# Quick-dump rinsing of hydrophobic silicon: response to changed conditions

## Question

A load of bare, hydrophobic silicon wafers comes from an HF bath. The load, its carrier and the tank together retain a small liquid volume $v$, assumed to be 0.2 L. The total concentration of dissolved fluorine in this liquid is $c_0$ = 250 mol/m³. A total of $W$ = 60 L of clean water is available. In the reference rinse it is divided into three equal fills, each followed by a dump.

For each change below, predict the sign and size of the effect on the residual fraction $f=c_N/c_0$, first by reasoning and then by calculation. Each part starts again from the reference rinse.

- **(a)** The initial concentration $c_0$ is doubled.
- **(b)** The retained volume $v$ is doubled.
- **(c)** The total water $W$ is raised by half, still in three equal fills.
- **(d)** The same water is divided into four equal fills.
- **(e)** A volume $\delta$ = 5 L is moved from one of the three fills to another.
- **(f)** The retained volume is doubled. How does the benefit of a fourth fill respond?
- **(g)** The number of equal fills is raised as far as the tank allows. The wafers are covered when the tank holds at least $V_c$, assumed to be 12 L.

**Premises.** The clean water contains no fluorine. Each fill mixes completely with the retained liquid before the dump. Volumes add. Every dump leaves the same volume $v$. Fluorine is neither released nor taken up by surfaces, and none escapes to the gas. The tank is large enough for every fill considered. Concentration is treated as a continuous quantity.

## The result used in all parts

Before fill $i$, the retained liquid contains the amount $c_{i-1}v$ of fluorine. After the clean volume $W_i$ has been added and mixed, the same amount occupies $v+W_i$. The dump changes the volume but not the concentration, so

$$c_i=c_{i-1}\,\frac{v}{v+W_i},\qquad f=\prod_{i=1}^{N}\frac{v}{v+W_i},\qquad \sum_{i=1}^{N}W_i=W .$$

For fixed $N$, $v$ and $W$, the positive quantities $v+W_i$ have the fixed mean $v+W/N$. By the inequality of arithmetic and geometric means, their product is largest when they are all equal. The residual fraction is then smallest:

$$f_N=\left(1+\frac{W}{Nv}\right)^{-N}=(1+x)^{-N},\qquad x=\frac{W}{Nv}.$$

An $N$-fill rinse can also be regarded as an $(N+1)$-fill rinse whose last fill is empty. For $W>0$ that division is unequal, so it leaves more than $N+1$ equal fills do. Hence $f_{N+1}<f_N$. As $N$ grows, $f_N$ falls toward $e^{-W/v}$.

For small changes of $v$ or $W$ at fixed $N$, differentiating $\ln f_N=-N\ln(1+x)$ gives

$$\frac{\partial\ln f_N}{\partial\ln v}=\frac{Nx}{1+x},\qquad
\frac{\partial\ln f_N}{\partial\ln W}=-\frac{Nx}{1+x}.$$

**Reference values.** Each fill is $w=W/3$ = 20 L, so $x$ = 100. The residual fraction is $f_3$ = 9.71 × 10⁻⁷, and the final concentration is 2.43 × 10⁻⁴ mol/m³. The logarithmic slope $Nx/(1+x)$ equals 2.97. It lies below 3 because $x/(1+x)<1$.

## Solutions

### (a) Doubled initial concentration

**Reasoning.** The mass balance is linear in concentration. Every $c_i$ doubles, while each quotient $c_i/c_{i-1}$ keeps its value. The residual fraction therefore does not change, but the final concentration doubles.

**Calculation.** The fraction remains 9.71 × 10⁻⁷. The final concentration rises from 2.43 × 10⁻⁴ to 4.85 × 10⁻⁴ mol/m³. 

### (b) Doubled retained volume

**Reasoning.** More contaminated liquid enters each fill, so $f$ rises. One dilution factor changes by

$$\frac{2v/(2v+w)}{v/(v+w)}=\frac{2(v+w)}{2v+w},$$

which lies between 1 and 2. The factor acts three times, so $f$ must rise by less than $2^3=8$. Since $w$ is much larger than $v$ here, the rise is close to this bound.

**Calculation.** With $x$ halved,

$$\frac{f_{\text{new}}}{f_3}=\left(\frac{1+x}{1+x/2}\right)^3 .$$

This ratio is 7.77, and the new residual fraction is 7.54 × 10⁻⁶.

The amount of fluorine left in the retained liquid is $c_Nv$. At unchanged $c_0$ it gains a further factor of 2 from the volume itself, so it rises by a factor of 15.5.

### (c) Half as much water again

**Reasoning.** More clean water dilutes every fill further, so $f$ falls. One dilution factor changes by

$$\frac{v+w}{v+3w/2},$$

which is greater than $2/3$ and less than 1. After three fills the ratio must therefore be greater than $(2/3)^3=8/27$. The retained volume, which does not grow with the water, keeps the ratio above this bound.

**Calculation.** The total is now 90 L, or 30 L per fill. Then

$$\frac{f_{\text{new}}}{f_3}=\left(\frac{1+x}{1+3x/2}\right)^3 .$$

The ratio is 0.299, compared with the bound 0.296. The new residual fraction is 2.90 × 10⁻⁷.

Parts (b) and (c) are linked: $f_N$ depends on $v$ and $W$ through $W/v$ alone. Doubling the retained volume at three fills is thus compensated by doubling the water.

### (d) Four fills from the same water

**Reasoning.** The argument with the empty fill fixes the sign: $f$ falls. For the size, write $u=v/W$. Then

$$f_N=\frac{(Nu)^N}{(1+Nu)^N},\qquad
\frac{f_4}{f_3}=\frac{256}{27}\,u\;\frac{(1+3u)^3}{(1+4u)^4}.$$

The last quotient is less than 1, so $256u/27$ is an upper bound on the ratio. It equals 0.0316. Each fill becomes smaller, but the additional dilution outweighs this loss.

**Calculation.** Each fill is now 15 L, and

$$\frac{f_4}{f_3}=\frac{(1+W/3v)^3}{(1+W/4v)^4}.$$

The ratio is 0.0309, and the new residual fraction is 3.00 × 10⁻⁸. The fourth fill reduces the residue by a factor of 32.4 without additional water. This is a larger reduction than the one obtained in (c) with half as much water again.

### (e) Unequal fills

**Reasoning.** Equal fills give the minimum, so any transfer raises $f$. Replacing $\delta$ by $-\delta$ exchanges the two altered fills and leaves the product unchanged. The effect is thus even in $\delta$ and has no linear term. Its leading size is $\delta^2/(v+w)^2$.

**Calculation.** The fills are $w+\delta$, $w-\delta$ and $w$. The unaltered fill cancels from the ratio:

$$\frac{f_{\text{new}}}{f_3}=\frac{(v+w)^2}{(v+w+\delta)(v+w-\delta)}
=\frac{1}{1-\delta^2/(v+w)^2}.$$

The leading term predicts an increase of 6.13 %. The full expression gives 6.53 %. The order of the fills has no effect, because the factors of the product commute.

### (f) Benefit of the fourth fill at doubled retained volume

**Reasoning.** Let $a=W/v$ and measure the benefit by

$$G(a)=\frac{f_3}{f_4}=\frac{(1+a/4)^4}{(1+a/3)^3}.$$

Its logarithmic derivative is

$$\frac{d\ln G}{da}=\frac{1}{1+a/4}-\frac{1}{1+a/3}>0 .$$

Doubling $v$ halves $a$, so the benefit falls. For large $a$, $G/a$ tends to $27/256$. In this limit $G$ is proportional to $1/v$, which predicts that the benefit is roughly halved.

**Calculation.** The benefit falls from a factor of 32.4 to a factor of 16.6. The quotient of the new and old benefits is 0.511. The fourth fill still lowers the residue, but it does so less strongly. Small retained volume therefore increases the return from dividing the water.

### (g) As many fills as the tank allows

**Reasoning.** More equal fills lower $f$, so the largest permitted $N$ is best. Covering the wafers requires $v+W_i\ge V_c$ for every fill. Adding these conditions gives

$$N\le\frac{W}{V_c-v}.$$

Equal fills satisfy the covering condition whenever $N$ satisfies this bound.

**Calculation.** The bound is 5.08, so $N=5$. Each fill is 12 L, which exceeds the required addition of 11.8 L. The residual fraction is

$$f_5=\left(1+\frac{W}{5v}\right)^{-5}.$$

Its value is 1.18 × 10⁻⁹. Compared with three fills, the residue falls by a factor of 820.

If the covering condition were dropped, $N$ could grow without bound and $\ln f_N$ would approach $-W/v$ = −300. At five fills, $\ln f_5$ is −20.6. The covering condition, rather than the dilution law, sets the optimum here.

The plot below shows the residual fraction $f_N$ against the retained volume $v$ for one to five equal fills, with the total water held at 60 L. Each additional fill lowers the residue over the whole range shown, but the curves draw together as $v$ grows, so dividing the water brings less benefit. The vertical line marks the reference value $v$ = 0.2 L.

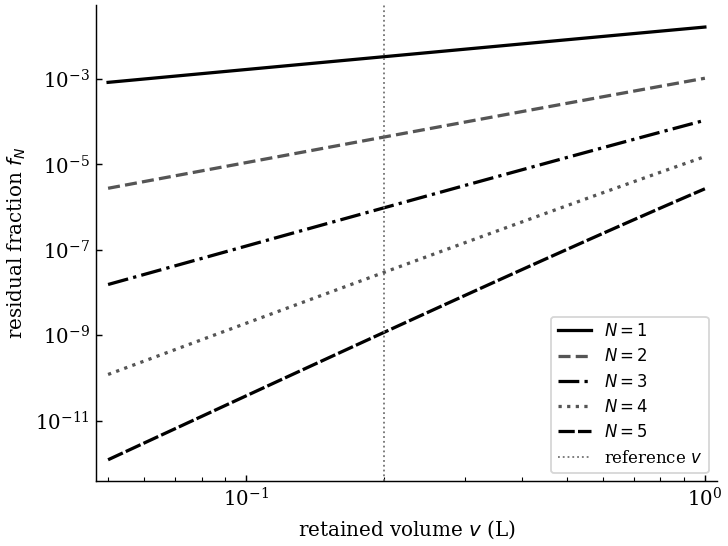

## Summary of responses

| Change from the reference | Effect on $f$ | New $f$ / reference $f$ |
|---|---|---|
| (a) $c_0$ doubled | none | 1 |
| (b) $v$ doubled | rises | 7.77 |
| (c) $W$ raised by half | falls | 0.299 |
| (d) three fills become four | falls | 0.0309 |
| (e) $\delta$ moved between fills | rises | 1.07 |
| (g) three fills become five | falls | 0.00122 |

In (f), the response concerns the benefit $G$, which falls to 0.511 of its reference value. All numerical results belong to the model load with the stated retained and covering volumes.